# Flat band and pseudospin-1 cone of the Lieb and dice lattices

## Model and result

Take an array of quantum dots in a semiconductor layer, one orbital per dot. The array is a model system. Electrons are treated as independent, and spin is a label that the Hamiltonian does not touch. All orbitals are orthonormal and have the same energy, which is set to zero. An electron hops between neighbours, as defined below, with matrix element $-t$, where $t>0$, and all other matrix elements vanish.

Both lattices have three sites per cell: one **hub** B and two **rim** sites A and C. Two sites are called neighbours if one is a hub, the other is a rim site, and they are separated by the shortest hub–rim distance.

- **Lieb lattice.** The hubs form a square lattice of period $a$. A sits at the midpoint of each bond along $x$, C at the midpoint of each bond along $y$. A hub has four rim neighbours, a rim site has two hub neighbours.
- **Dice lattice.** The hubs form a triangular lattice of period $a=\sqrt3\,d$. From a hub, the A neighbours lie at $\boldsymbol\delta_j$ and the C neighbours at $-\boldsymbol\delta_j$, with
$$\boldsymbol\delta_1=d(1,0),\quad \boldsymbol\delta_2=d\left(-\tfrac12,\tfrac{\sqrt3}{2}\right),\quad \boldsymbol\delta_3=d\left(-\tfrac12,-\tfrac{\sqrt3}{2}\right).$$
A hub has six rim neighbours, a rim site has three hub neighbours.

With $f(\mathbf k)=\sum_j e^{i\mathbf k\cdot\boldsymbol\delta_j}$, the bands are

$$\text{Lieb: } E=0,\ \pm2t\sqrt{\cos^2\tfrac{k_xa}{2}+\cos^2\tfrac{k_ya}{2}},\qquad \text{dice: } E=0,\ \pm\sqrt2\,t|f(\mathbf k)|.$$

The three bands touch at $\mathbf M=(\pi/a,\pi/a)$ in the Lieb lattice and at $\pm\mathbf K$, with $\mathbf K=(0,4\pi/(3\sqrt3\,d))$, in the dice lattice. To first order in the distance $\mathbf q$ from a touching point, the Hamiltonian is

$$H=\hbar v\,\mathbf q\cdot\mathbf S,\qquad \hbar v=ta\ \text{(Lieb)},\qquad \hbar v=\frac{3td}{\sqrt2}\ \text{(dice)},$$

in a suitable basis, where $\mathbf S$ are spin-1 matrices. This "spin" acts on the three sublattices. Away from the touching points, the flat-band states have no hub amplitude.

## Route 1: diagonalise the Bloch matrix

### Bands and states

Use Bloch sums that carry the site positions,
$$|\mathbf k,X\rangle=N^{-1/2}\sum_{\mathbf r\in X}e^{i\mathbf k\cdot\mathbf r}|\mathbf r\rangle ,\qquad X=A,B,C,$$
with $N$ the number of cells. Let $g_X=-t\sum e^{i\mathbf k\cdot\boldsymbol\delta}$, summed over the vectors $\boldsymbol\delta$ from a hub to its neighbours of type $X$. In the order (A, B, C),

$$H(\mathbf k)=\begin{pmatrix}0&g_A^*&0\\ g_A&0&g_C\\ 0&g_C^*&0\end{pmatrix}.$$

Expanding the determinant gives

$$\det(E-H)=E\,(E^2-G^2),\qquad G=\sqrt{|g_A|^2+|g_C|^2},$$

so $E=0,\pm G$. For $G\neq0$ the normalised eigenvectors are

$$u_0=\frac1G\begin{pmatrix}g_C\\0\\-g_A\end{pmatrix},\qquad u_\pm=\frac{1}{\sqrt2\,G}\begin{pmatrix}g_A^*\\ \pm G\\ g_C^*\end{pmatrix}.$$

The middle entry of $u_0$ is zero, so the flat band lives on the rim sites. The other two bands have hub weight $1/2$.

For the Lieb lattice, the neighbours at $\pm a/2$ give $g_A=-2t\cos(k_xa/2)$ and $g_C=-2t\cos(k_ya/2)$. For the dice lattice, $g_A=-tf$ and $g_C=-tf^*$. Inserting these in $G$ gives the two band formulas.

### Lieb cone

Both cosines vanish at $\mathbf M$. Put $\mathbf k=\mathbf M+\mathbf q$. Since $\cos(\pi/2+q_xa/2)=-\sin(q_xa/2)$, first order in $\mathbf q$ gives $g_A=ta\,q_x$ and $g_C=ta\,q_y$. Hence $H=ta\,(q_xL_x+q_yL_y)$ with

$$L_x=\begin{pmatrix}0&1&0\\1&0&0\\0&0&0\end{pmatrix},\quad L_y=\begin{pmatrix}0&0&0\\0&0&1\\0&1&0\end{pmatrix},\quad L_z=\begin{pmatrix}0&0&-i\\0&0&0\\i&0&0\end{pmatrix}.$$

Multiplication shows $[L_x,L_y]=iL_z$ and its cyclic partners. It also gives $L_x^2+L_y^2+L_z^2=2$, which is $s(s+1)$ for $s=1$. These are therefore spin-1 matrices, and $\hbar v=ta$.

### Dice cone

Three unit phasors cancel when their phases are spaced by $2\pi/3$, which fixes $\mathbf k=\pm\mathbf K$ up to reciprocal lattice vectors. At $\mathbf K$ the phases $\mathbf K\cdot\boldsymbol\delta_j$ are $0$, $2\pi/3$ and $-2\pi/3$. To first order,

$$f(\mathbf K+\mathbf q)=i\sum_je^{i\mathbf K\cdot\boldsymbol\delta_j}\,\mathbf q\cdot\boldsymbol\delta_j=\frac{3id}{2}(q_x+iq_y).$$

The entries AB and BC of $H$ are both $-tf^*=\tfrac{3itd}{2}(q_x-iq_y)$. Multiply the basis states A, B, C by the phases $1,-i,-1$. The two entries become $\tfrac{3td}{2}(q_x-iq_y)$, and

$$H=\frac{3td}{\sqrt2}\,(q_xS_x+q_yS_y),$$

$$S_x=\frac1{\sqrt2}\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix},\qquad S_y=\frac1{\sqrt2}\begin{pmatrix}0&-i&0\\i&0&-i\\0&i&0\end{pmatrix}.$$

These are the standard spin-1 matrices in the basis where $S_z=\mathrm{diag}(1,0,-1)$. At $-\mathbf K$ the sign of $q_y$ is reversed. The matrices $(S_x,-S_y,-S_z)$ obey the same commutation relations, so this is again a spin-1 cone with the same $v$.

## Route 2: work with site amplitudes

This route never forms the Bloch matrix. It starts from the amplitude equations on the sites,

$$E\,\psi(\text{site})=-t\sum_{\text{neighbours}}\psi .$$

### Flat band by counting and by construction

Look for states with $\psi=0$ on every hub. The rim equations then give $E=0$. What remains is one condition per hub: the amplitudes on its rim neighbours must sum to zero. In a periodic cluster of $N$ cells, these are $N$ linear conditions on $2N$ rim amplitudes. At least $N$ independent solutions remain, one per cell.

Localised solutions can be written down directly.

- **Lieb:** on the four rim sites around an empty square, put $+1$ on the two A sites and $-1$ on the two C sites. Each corner hub touches one of each, so its sum vanishes.
- **Dice:** on the six rim sites around one hub, put $+1$ on A and $-1$ on C. The central hub sees three of each. Each of the six surrounding hubs touches one of each. All sums vanish.

Superpose copies of such a pattern with phases $e^{i\mathbf k\cdot\mathbf R}$, where $\mathbf R$ is the pattern's centre. For the Lieb lattice, the A and C amplitudes are $2\cos(k_ya/2)$ and $-2\cos(k_xa/2)$, times the plane wave at the site. For the dice lattice they are $f^*$ and $-f$. Away from the touching points this is a nonzero state with $E=0$ at every $\mathbf k$: a flat band without hub amplitude.

### Dispersive bands by eliminating the rims

For $E\neq0$, each rim amplitude equals $-t/E$ times the sum over its hub neighbours. Insert this in the hub equation. A two-step path hub–rim–hub either returns to its start or reaches a neighbouring hub.

In the Lieb lattice, four paths return and one path leads to each of the four nearest hubs. A plane wave on the hubs gives

$$E^2=t^2(4+2\cos k_xa+2\cos k_ya)=4t^2\left(\cos^2\tfrac{k_xa}{2}+\cos^2\tfrac{k_ya}{2}\right).$$

In the dice lattice, six paths return and two paths, one through A and one through C, lead to each of the six nearest hubs. Therefore

$$E^2=t^2\Big(6+4\sum_{i<j}\cos\mathbf k\cdot(\boldsymbol\delta_i-\boldsymbol\delta_j)\Big)=2t^2|f|^2 .$$

The triple touching also follows from counting. In a Lieb cluster of $L\times L$ cells with $L$ even, $\mathbf M$ is an allowed wavevector. There the hub plane wave itself has $E=0$, so one of the $N=L^2$ hub conditions is redundant. This leaves $N+1$ zero-energy rim states and one zero-energy hub state, $L^2+2$ in total. The flat band supplies one state per wavevector, and the two extra states belong to $\mathbf M$.

### Cone as a curl equation

Write $\psi_X(\mathbf r)=e^{i\mathbf M\cdot\mathbf r}F_X(\mathbf r)$ with envelopes $F_X$ that vary slowly over a period. For a Lieb A site, the two hub neighbours carry the factors $e^{\pm i\pi/2}=\pm i$, so

$$EF_A=-it\left[F_B(x+\tfrac a2)-F_B(x-\tfrac a2)\right]\to-ita\,\partial_xF_B .$$

In the same way $EF_C=-ita\,\partial_yF_B$ and $EF_B=-ita(\partial_xF_A+\partial_yF_C)$. Now define a three-component field by $F_x=iF_C$, $F_y=-iF_A$, $F_z=F_B$. The three equations become

$$E\,\mathbf F=\hbar v\,\nabla\times\mathbf F,\qquad \hbar v=ta,$$

where $\mathbf F$ depends on $x$ and $y$.

For the dice lattice near $\mathbf K$, replace $\mathbf M$ by $\mathbf K$. The zeroth-order sums cancel, and $\sum_je^{\mp i\mathbf K\cdot\boldsymbol\delta_j}\boldsymbol\delta_j=\tfrac{3d}{2}(1,\mp i)$ gives

$$EF_A=\tfrac{3td}{2}(\partial_x-i\partial_y)F_B,\qquad EF_C=-\tfrac{3td}{2}(\partial_x+i\partial_y)F_B,$$
$$EF_B=\tfrac{3td}{2}\left[-(\partial_x+i\partial_y)F_A+(\partial_x-i\partial_y)F_C\right].$$

The unitary change $F_A=-(F_y+iF_x)/\sqrt2$, $F_C=(F_y-iF_x)/\sqrt2$, $F_B=F_z$ turns these into the same curl equation with $\hbar v=3td/\sqrt2$. Near $-\mathbf K$ the complex conjugate equations hold, and the conjugate change of variables leads to the curl equation again.

For $\mathbf F\propto e^{i\mathbf q\cdot\mathbf r}$ the curl is $i\mathbf q\times\mathbf F$. The matrices $(S_j)_{kl}=-i\epsilon_{jkl}$ are the spin-1 matrices in the Cartesian basis, and they satisfy $(\mathbf q\cdot\mathbf S)\mathbf F=i\mathbf q\times\mathbf F$. The curl equation is therefore $E\mathbf F=\hbar v\,(\mathbf q\cdot\mathbf S)\mathbf F$.

For $\mathbf q\neq0$ its solutions are of two kinds:

- **Longitudinal,** $\mathbf F\parallel\mathbf q$: the cross product vanishes and $E=0$. Since $\mathbf q$ lies in the plane, $F_z=0$ and the hubs are empty.
- **Transverse,** $\mathbf F\perp\mathbf q$: applying the curl twice gives $E^2=(\hbar vq)^2$, so $E=\pm\hbar vq$.

## Numbers for a model dot array

Assume $t=$ 0.05 meV and a hub spacing $a=$ 200 nm.

| Quantity | Lieb | Dice |
|---|---|---|
| Top of the upper band (meV) | 0.141 | 0.212 |
| Cone velocity $v$ (m/s) | 1.52 × 10⁴ | 1.86 × 10⁴ |

Both band tops lie at $\mathbf k=0$, where all phases agree: $2\sqrt2\,t$ for Lieb and $3\sqrt2\,t$ for dice. At equal $t$ and $a$, the dice cone is steeper by the factor $\sqrt{3/2}$, because $d=a/\sqrt3$.

To check the linear step, move from $\mathbf M$ along $x$ by $qa=$ 0.5. The full Lieb band gives 0.02474 meV, the cone 0.02500 meV. The cone is higher by 1.0 percent.

How far from $\mathbf M$ does the cone follow the full Lieb bands? The plot shows the three bands and the cone lines $E=\pm\hbar vq$ along $x$ through $\mathbf M$, with $k_y=\pi/a$, $t=$ 0.05 meV and $a=$ 200 nm held fixed. The lines and the dispersive bands nearly coincide close to the triple touching, but farther out the bands bend away from the lines and level off at $\pm2t$, while the flat band stays at zero.

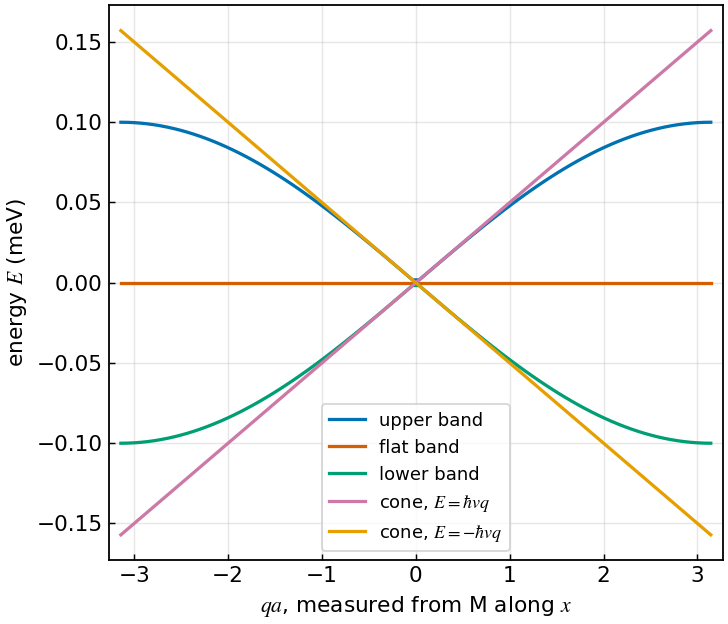

## What each route assumes

**Both routes** use the model stated at the top: one orthonormal orbital per site, equal site energies, and equal real hopping between hub–rim neighbours alone. Both cones are first-order results in $\mathbf q$.

**Route 1** needs translation symmetry from the start, because it labels states by $\mathbf k$. In return it gives energies and eigenvectors together. It also shows what a hub energy $\Delta\neq0$ does. The determinant becomes $E\,[E(E-\Delta)-G^2]$, so

$$E=0,\qquad E=\frac\Delta2\pm\sqrt{\frac{\Delta^2}{4}+G^2}.$$

The flat band stays at zero. At $G=0$ one of the other bands still touches it, while the third lies at $\Delta$, so the triple touching is lost.

**Route 2** uses its assumptions in stages:

- The counting argument needs equal rim energies and no rim–rim hopping. It works for a finite array of any shape and for unequal hub–rim hoppings, and guarantees at least $N_\text{rim}-N_\text{hub}$ zero-energy states when the rims outnumber the hubs.
- For the localised patterns it is enough, in addition, that each hub has equal hoppings to the pattern sites it touches.
- The elimination of the rims needs $E\neq0$, and its plane-wave solution needs translation symmetry.
- The curl equation needs envelopes that vary slowly over a period, so that differences become first derivatives.